Oxide depth limit per sealed HF fill

A sealed chamber holds a fixed stock of fluorine, and each unit of silicon dioxide that leaves as silicon tetrafluoride takes four fluorine atoms with it. I turn this count into a limit on etch depth, then follow the gas pressures up to complete conversion.

1. Premises and symbols

I use these premises.

(a) The chamber is filled once with HF and sealed. No gas enters or leaves afterwards, and the walls release no fluorine.

(b) The gas is ideal and has one temperature T, the same at the fill and at each later pressure reading. HF is present as single molecules.

(c) The oxide has the composition SiO₂ and a uniform molar volume V_ox, in volume per mole of SiO₂ units.

(d) Each silicon atom removed from the oxide ends in a product that holds at least four fluorine atoms per silicon atom.

(e) The exposed oxide is a flat film of area A, thick enough that it isn't used up during the fill.

The symbol p is the initial partial pressure of HF, V is the gas volume at the fill, and R is the molar gas constant. The depth d is the removed oxide volume divided by A, so it is an average over the exposed area. If the surface recedes uniformly, d is also the local depth.

Water vapour may be present at the start, at partial pressure w. An inert gas may be present too, at partial pressure b. Neither contains fluorine, so neither changes the stock.

2. The reaction and its coefficients

I write the removal reaction with unknown coefficients:

a SiO₂ + m HF → c SiF₄ + e H₂O

The four elements give four conditions:

Si: a = c
O: 2a = e
F: m = 4c
H: m = 2e

I set a = 1. The silicon condition gives c = 1, the oxygen condition gives e = 2, and the fluorine condition gives m = 4. These values also satisfy the hydrogen condition m = 2e, so all four conditions agree:

SiO₂(s) + 4 HF(g) → SiF₄(g) + 2 H₂O(g)

Four gas molecules are consumed and three are formed. The number of gas molecules therefore falls by one for each SiO₂ unit removed.

3. The fluorine stock

By the ideal gas law, applied to the partial pressure of HF at the fill, the initial amount of HF is

n₀ = pV/(RT).

One HF molecule carries one fluorine atom, so n₀ is also the amount of available fluorine atoms.

The single-molecule premise matters here. Suppose the vapour instead held clusters (HF)ₖ with partial pressures pₖ that add up to p. Each cluster would carry k fluorine atoms, and the stock would be

Σ k pₖ V/(RT) = k̄ pV/(RT), with k̄ = Σ k pₖ / p ≥ 1.

The stock, and with it the depth limit, would be larger by the factor k̄. Premise (b) sets k̄ = 1.

4. The upper limit from the fluorine balance

Let N be the amount of SiO₂ removed. I sort the removed silicon by product: an amount Nᵢ sits in product i, which has fᵢ fluorine atoms per silicon atom. Then

N = Σ Nᵢ.

The fluorine bound to this silicon can't exceed the stock:

Σ fᵢ Nᵢ ≤ n₀.

Premise (d) says that fᵢ is at least four for each product, so

4 Σ Nᵢ ≤ Σ fᵢ Nᵢ ≤ n₀.

The sum on the left is N, and dividing by four gives

N ≤ n₀/4 = pV/(4RT).

This step needs no rate law. It also permits HF to be lost to the walls or to dissolve in condensed water, because such losses leave less fluorine for the silicon and keep the inequality true.

Equality requires two things together: all the fluorine must end up bound to removed silicon, and each product must hold four fluorine atoms per silicon atom. The reaction of section 2, run until no HF is left, meets both.

A product richer in fluorine lowers the yield. Take the reaction

SiO₂ + 6 HF → H₂SiF₆ + 2 H₂O

for a share s of the removed silicon, and the reaction of section 2 for the rest. The average HF demand per silicon atom is

4(1 − s) + 6s = 4 + 2s,

so complete use of the HF removes n₀/(4 + 2s). At s = 1 this is two thirds of the amount at s = 0.

5. From amount to depth

The removed amount N occupied the volume N V_ox in the film. With the bound on N, the removed volume B obeys

B = N V_ox ≤ pV V_ox/(4RT).

For a flat film, B = A × (depth). Dividing by A gives the greatest depth:

d = pV V_ox/(4RTA).

The units agree: pV/(RT) is an amount, its product with V_ox is a volume, and division by an area leaves a length.

I also check the result by adding up the HF demand layer by layer. A layer of thickness dy contains A dy/V_ox moles of SiO₂ and consumes four times as many moles of HF. The demand from the surface down to depth d is

∫₀ᵈ 4(A/V_ox) dy = 4(A/V_ox)d = pV/(RT) = n₀.

The layers down to d use up the fill.

Two scaling consequences follow. At fixed p, V and T, halving the exposed area doubles the depth limit. The volume limit B doesn't contain A, so it also applies to oxide removed sideways under a covering layer. If that oxide fills M equal channels, each of constant cross-section S and etched to the same length ℓ, then M S ℓ = B and

ℓ ≤ pV V_ox/(4RT M S).

6. Pressures during the reaction

From here on I take SiF₄ as the sole silicon product, let no species condense or stick to the walls, and hold the gas volume at V. Let x be the converted fraction of the initial HF, with 0 ≤ x ≤ 1. The HF consumed is x n₀, so the oxide removed is x n₀/4. The coefficients of section 2 then give the amounts, and multiplication by RT/V gives the partial pressures:

HF: p(1 − x)
SiF₄: xp/4
H₂O: w + xp/2
inert gas: b

The depth reached at this stage is x d. At complete conversion, x = 1, the HF pressure is zero, SiF₄ has the pressure p/4, and the water pressure has risen by

Δp(H₂O) = p/2.

This is added water vapour. The total water pressure is w + p/2.

The sum of the four partial pressures is

P = p + w + b − xp/4.

The total pressure has therefore fallen by ΔP = xp/4. I solve for x = 4ΔP/p and insert it into the depth x d:

depth = (4ΔP/p) × pV V_ox/(4RTA) = ΔP V V_ox/(RTA).

Under the premises of this section, a reading of the pressure fall gives the depth without knowledge of p. The largest fall is p/4, and it returns the depth limit.

7. The space left by the oxide

The removed oxide leaves a space that the gas can enter. The depth limit contains V at the fill and is unaffected. The final pressures change slightly in form, because the gas volume at complete conversion is V + B instead of V. With

δ = B/V = pV_ox/(4RT),

the added amount of water n₀/2 produces the pressure

(n₀/2)RT/(V + B) = (p/2)/(1 + δ).

The value p/2 is the result at fixed gas volume. I evaluate δ in the illustration.

8. Why complete conversion is a separate premise

The fluorine balance gives a ceiling. Whether the reaction reaches it depends on its equilibrium. I take a fill without initial water (w = 0), solid oxide of unit activity in excess, and fixed gas volume. Let K be the dimensionless equilibrium constant of the reaction in section 2 at temperature T, with standard pressure P°. Then

K = (p_SiF₄/P°)(p_H₂O/P°)² / (p_HF/P°)⁴.

I insert the pressures of section 6:

K = (xp/4)(xp/2)² P° / [p(1 − x)]⁴ = x³P° / [16p(1 − x)⁴].

Rearranged, this is

x³/(1 − x)⁴ = κ, with κ = 16Kp/P°.

The logarithm of the left side has the derivative 3/x + 4/(1 − x), which is positive for 0 < x < 1. The left side therefore rises steadily, from zero at x = 0 without bound as x → 1. For each finite positive κ there is one solution, and it lies below 1.

The equilibrium depth is x d, which is smaller than d. A higher fill pressure raises κ and so raises x. To see how the ceiling is approached, I take the fourth root of the equilibrium condition:

(1 − x) κ^(1/4) = x^(3/4).

As κ grows without bound, x → 1 and the right side tends to 1. The unconverted fraction then falls as κ^(−1/4), and the depth tends to d. Complete conversion is this limit.

The equilibrium depth climbs ever more slowly towards the ceiling as κ grows, and the limiting form 1 − κ^(−1/4) approaches it from below. The plot shows the depth as a fraction of d, which equals x, against κ for a fill without initial water, with excess solid oxide and a fixed gas volume.

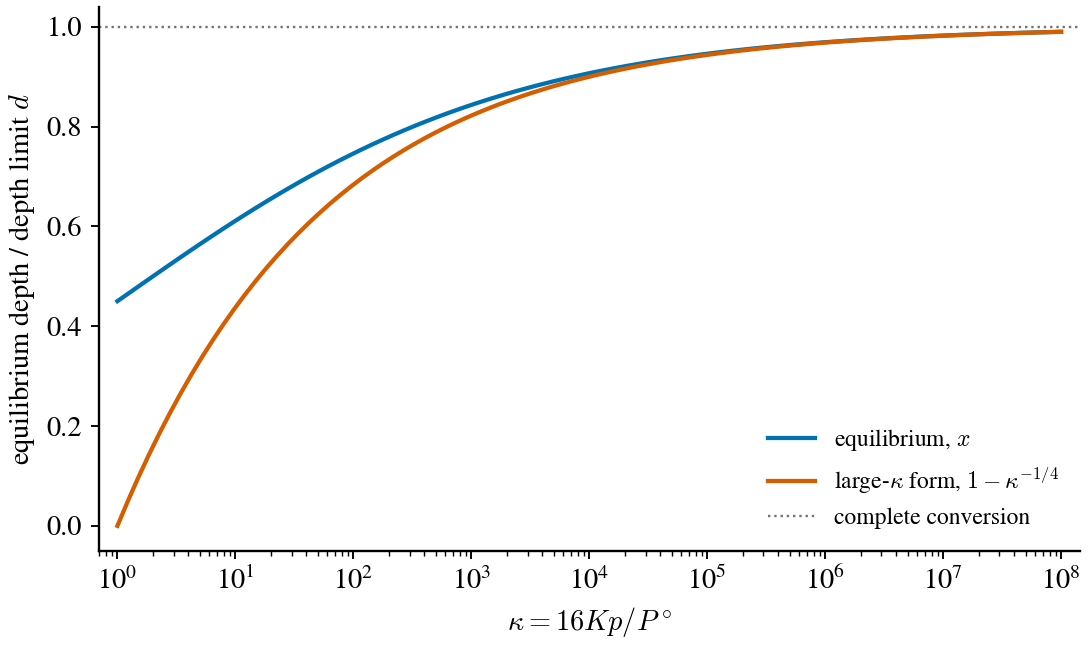

9. Several fills

Suppose the chamber is evacuated after each fill and charged again to the same p at the same T and V. Each fill removes at most d, so j fills remove at most j d. A film of thickness h therefore needs

j ≥ h/d,

and the smallest possible j is h/d rounded up to a whole number. This number is also sufficient if each fill but the last removes the full depth d and the last fill removes the remaining thickness h − (j − 1)d, which is at most d.

10. Illustration: one wafer in a small chamber

A wafer of diameter 300 mm lies in a chamber with a gas volume of 5 litres. The initial HF pressure is 2 kPa and the temperature is set to 300 K. Oxide covers the whole front face, and no other oxide is exposed. For the model oxide I use an assumed molar volume of 27 cm³/mol. I also assume complete conversion to SiF₄ and no condensation.

The exposed area is

A = π(diameter)²/4 = 707 cm².

The HF amount is

n₀ = pV/(RT) = 0.00401 mol,

and one quarter of it gives the removable oxide:

n₀/4 = 0.00100 mol.

Multiplication by the molar volume gives the removable volume

B = 27.1 mm³,

and division by the area gives the depth limit

d = B/A = 383 nm.

At complete conversion the added water vapour has a pressure of 1 kPa, and SiF₄ has 0.500 kPa. The total pressure has fallen by 0.500 kPa. The relative growth of the gas volume is δ = 5.41 × 10⁻⁶, so the fixed-volume pressures hold here to better than one part in 1 × 10⁵.

For a film of thickness 1000 nm, h/d = 2.61. The smallest number of fills is 3. One sealed fill at these settings removes at most 383 nm of the model oxide, averaged over the wafer face.